Complete donor ionisation in the capacitance barrier of a Ni/4H-SiC contact

The intercept of a 1/C² plot gives a Schottky barrier height through the relation

φ_B/q = V₀ + kT/q + (kT/q) ln(N_c/N_D).   (1)

One of its premises is that every donor in the neutral semiconductor is ionised, so that the free-electron density there equals N_D. This tutorial finds where that premise enters, derives the first correction when it is dropped, and evaluates the correction for a model of a nickel contact on n-type 4H-SiC at 450 K.

Conventions and premises

The applied voltage V is positive in forward bias, and V₀ is the voltage at which the straight line through 1/C² reaches zero. The barrier φ_B is the energy from the metal Fermi level to the conduction-band edge at the interface, without image-force lowering. The elementary charge q is positive, ε is the permittivity of the semiconductor and A the contact area.

Let ψ(x) be the upward bending of the conduction-band edge divided by q, measured from the neutral bulk. It is zero in the bulk and ψ_s = V_bi − V at the interface. The built-in voltage follows from

qV_bi = φ_B − (E_c − E_F),

where E_c − E_F is taken in the neutral bulk.

Donors are uniform with density N_D, and electrons obey Boltzmann statistics: n = n₀ exp(−qψ/kT), with n₀ the bulk density. Holes and interface charge are left out. The bias changes slowly enough for donors and conduction band to stay in equilibrium with each other, and the interface lies deep in depletion, qψ_s ≫ kT.

Where the assumption enters

Poisson's equation reads ψ″ = ρ/ε, with ρ the charge density. Multiplying by ψ′ and integrating from the bulk to the interface gives the square of the charge per area:

Q² = 2ε ∫ρ dψ, from ψ = 0 to ψ = ψ_s.   (2)

Differentiating (2) gives Q dQ/dψ_s = ερ(ψ_s). Deep in depletion ρ(ψ_s) = qN_D, so C = A dQ/dψ_s = AεqN_D/Q and

1/C² = Q²/(A²ε²q²N_D²).   (3)

With complete ionisation the charge density is ρ = qN_D[1 − exp(−qψ/kT)]. Its integral is qN_D(ψ_s − kT/q) once exp(−qψ_s/kT) is dropped. Equation (3) becomes

1/C² = 2(V_bi − V − kT/q)/(qεN_D A²),

and therefore V₀ = V_bi − kT/q. The bulk Fermi level lies at E_c − E_F = kT ln(N_c/N_D), where N_c is the effective density of states of the conduction band. Adding this energy to qV_bi gives (1).

The assumption has been used twice:

1. In the charge density near the depletion edge, which sets the term kT/q in the intercept.
2. In the bulk Fermi level, which sets the logarithm.

Both places have to be corrected together.

Dropping the assumption

Take a single donor level at an energy ΔE below the conduction-band edge, with degeneracy factor g. The ratio of neutral to ionised donors is g exp[(E_F − E_D)/kT], with E_D the donor level. Expressed through the local electron density, this ratio is n/n₁, where

n₁ = (N_c/g) exp(−ΔE/kT).

The density of ionised donors is then N_D⁺ = N_D/(1 + n/n₁).

In the neutral bulk n₀ = N_D⁺. Write f = n₀/N_D for the ionised fraction and r = N_D/n₁ for the parameter that controls it. Neutrality requires f = 1/(1 + rf), or rf² + f − 1 = 0. The positive root is

f = 2/[1 + √(1 + 4r)].   (4)

For small r, f = 1 − r + 2r² − …, so r is the neutral fraction to first order.

The charge density is now ρ = q(N_D⁺ − n). Integrating the two parts separately, and dropping terms that contain exp(−qψ_s/kT), gives

∫N_D⁺ dψ = N_D[ψ_s − (kT/q) ln(1 + n₀/n₁)],
∫n dψ = fN_D kT/q.

Since 1 + n₀/n₁ = 1/f, the intercept becomes

V₀ = V_bi − (kT/q)[f + ln(1/f)].   (5)

The slope of 1/C² keeps its value −2/(qεN_D A²). It still measures the total donor density N_D, because donors that are neutral in the bulk are ionised deep in the depletion region.

The bulk Fermi level moves as well:

E_c − E_F = kT ln(N_c/n₀) = kT ln(N_c/N_D) + kT ln(1/f).   (6)

Combining (5) and (6) gives the barrier

φ_B = qV₀ + kT + kT ln(N_c/N_D) + Δ,
Δ = kT[f − 1 + 2 ln(1/f)].   (7)

Inserting (4) and expanding in r gives

Δ = kT(r − r² + …).

The first correction is therefore

Δ₁ = kT·r = kT (gN_D/N_c) exp(ΔE/kT).   (8)

It is positive. The full Δ is positive too for every f below 1: it vanishes at f = 1, and its derivative with respect to f, kT(1 − 2/f), is negative for 0 < f ≤ 1. Equation (1) thus places the barrier too low when some donors in the bulk are neutral.

Why the intercept term hardly contributes

Let x = 1 − f be the neutral fraction in the bulk. The bracket in (5) is

f + ln(1/f) = 1 + x²/2 + x³/3 + …,

which has no term linear in x. The first correction to the barrier comes entirely from the Fermi level in (6).

The cancellation has a direct reading. The charge density falls short of qN_D by q times the density of all electrons, free and bound to donors. In the neutral bulk these two densities add up to N_D, whatever the ionised fraction. Towards the interface the free density falls as exp(−qψ/kT), and for small r the bound density falls by the same factor to leading order. The missing charge therefore integrates to qN_D·kT/q, as it does with complete ionisation. Bound electrons replace free ones in the tail without changing its area at first order.

This gives a useful shortcut. If n₀ is known, replacing N_D by n₀ in the logarithm of (1) captures the whole first-order correction. The part left out is kT[f − 1 + ln(1/f)], which starts at kT·x²/2.

Size for the contact at 450 K

The model contact has a donor density of 10¹⁷ cm⁻³ and an illustrative intercept V₀ = 1.30 V. The assumed semiconductor parameters are N_c = 3 × 10¹⁹ cm⁻³ at 450 K, ΔE = 80 meV and g = 2. The nickel enters through V₀. The permittivity and the area enter the slope and drop out of the intercept.

The thermal energy is kT = 38.8 meV. The steps are:

1. The reference density is n₁ = 1.91 × 10¹⁸ cm⁻³, which gives r = 0.0525.
2. Equation (4) gives f = 0.9524, so 4.76 % of the donors are neutral in the bulk.
3. Equation (1) gives a barrier of 1.5600 eV.
4. The first correction (8) is Δ₁ = 2.03 meV, and the full expression (7) gives Δ = 1.94 meV.
5. The corrected barrier is φ_B = 1.5619 eV.

The correction is 0.12 % of the barrier. The shortcut with n₀ in the logarithm leaves out 0.045 meV.

Two premises can be checked with these numbers. At V = 0 the dropped factor exp(−qV_bi/kT) is 1.0 × 10⁻¹⁵. For the holes, take the 4H-SiC band gap of 3.26 eV (compiled value, Deguchi 2016) as the gap at 450 K, and an assumed valence-band density of states of 3 × 10¹⁹ cm⁻³. The equilibrium hole density at the interface, where it is highest, is then 2.9 × 10⁻¹⁷ times N_D.

Dependence on doping

With the other parameters unchanged, three donor densities give:

N_D (cm⁻³) | r | neutral donors (%) | Δ₁ (meV) | Δ (meV)
10¹⁶ | 0.00525 | 0.519 | 0.203 | 0.202
10¹⁷ | 0.0525 | 4.76 | 2.03 | 1.94
10¹⁸ | 0.525 | 27.5 | 20.3 | 14.3

The first-order term is proportional to N_D. Its next term has the relative size r and the opposite sign, so Δ₁ lies above Δ in all three rows. In the last row the difference is 6.04 meV, and the full expression (7) is the one to use. The free-electron density in that row is 2.4 % of N_c, consistent with Boltzmann statistics.

The first-order term Δ₁ is compared with the full correction Δ for donor densities from 10¹⁶ to 10¹⁸ cm⁻³, at fixed T = 450 K, N_c = 3 × 10¹⁹ cm⁻³, ΔE = 80 meV and g = 2. The two nearly coincide at the low end. Towards higher doping Δ₁ continues as a straight line while Δ bends away below it, so the gap between them widens steadily.

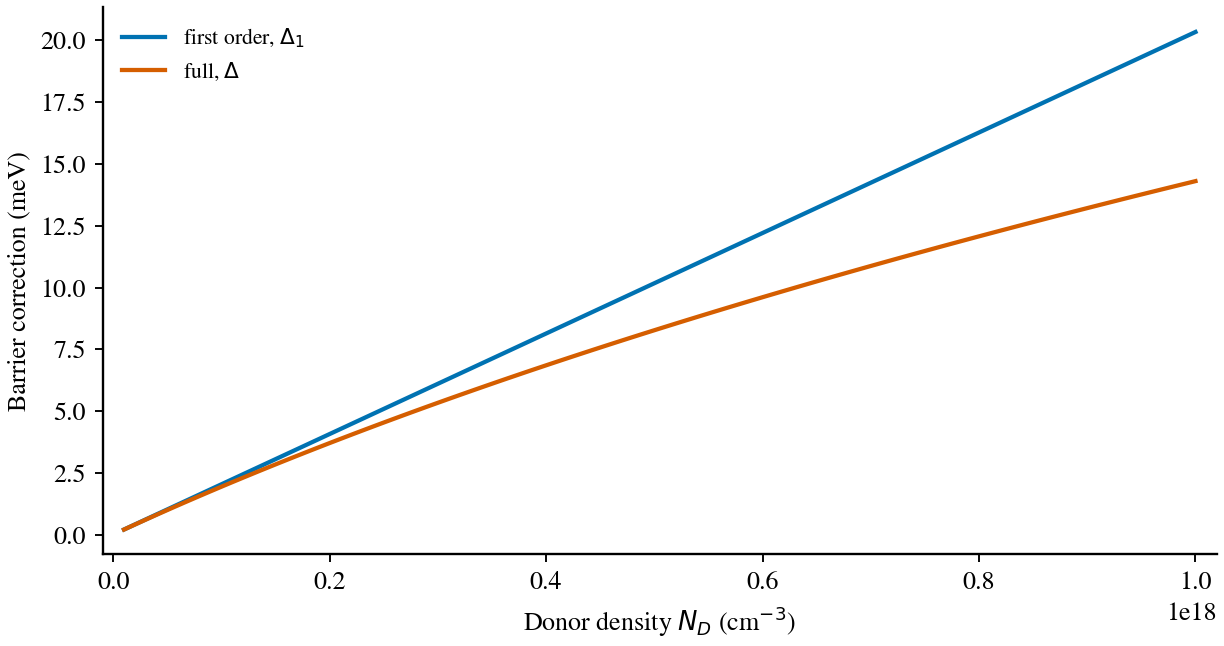

Dependence on donor depth and temperature

At fixed temperature, (8) grows by a factor e for each increase of ΔE by kT. The donor depth therefore has to be known to within a fraction of kT if Δ₁ is to be more than an order-of-magnitude estimate.

For a parabolic band with a temperature-independent effective mass, N_c varies as T^(3/2). With N_D and ΔE also fixed, Δ₁ varies as T^(−1/2) exp(ΔE/kT), and

d ln Δ₁/d ln T = −1/2 − ΔE/kT.

The correction falls on heating. For the donor density of 10¹⁷ cm⁻³, the full correction at 300 K is 5.65 meV, compared with 1.94 meV at 450 K. If the true barrier is the same at both temperatures, equation (1) reports a barrier that rises by 3.72 meV between them. This apparent rise comes from the ionisation of donors in the bulk.

Applying the correction

1. Obtain the total donor density from the slope: N_D = 2/(qεA²|d(1/C²)/dV|).
2. Calculate r = (gN_D/N_c) exp(ΔE/kT) at the measurement temperature.
3. For r ≪ 1, add kT·r to the barrier from (1).
4. For larger r, calculate f from (4) and add Δ from (7).

These steps hold under the stated premises: uniform doping, one donor level in equilibrium with the conduction band, Boltzmann statistics, and an interface deep in depletion without holes or interface charge.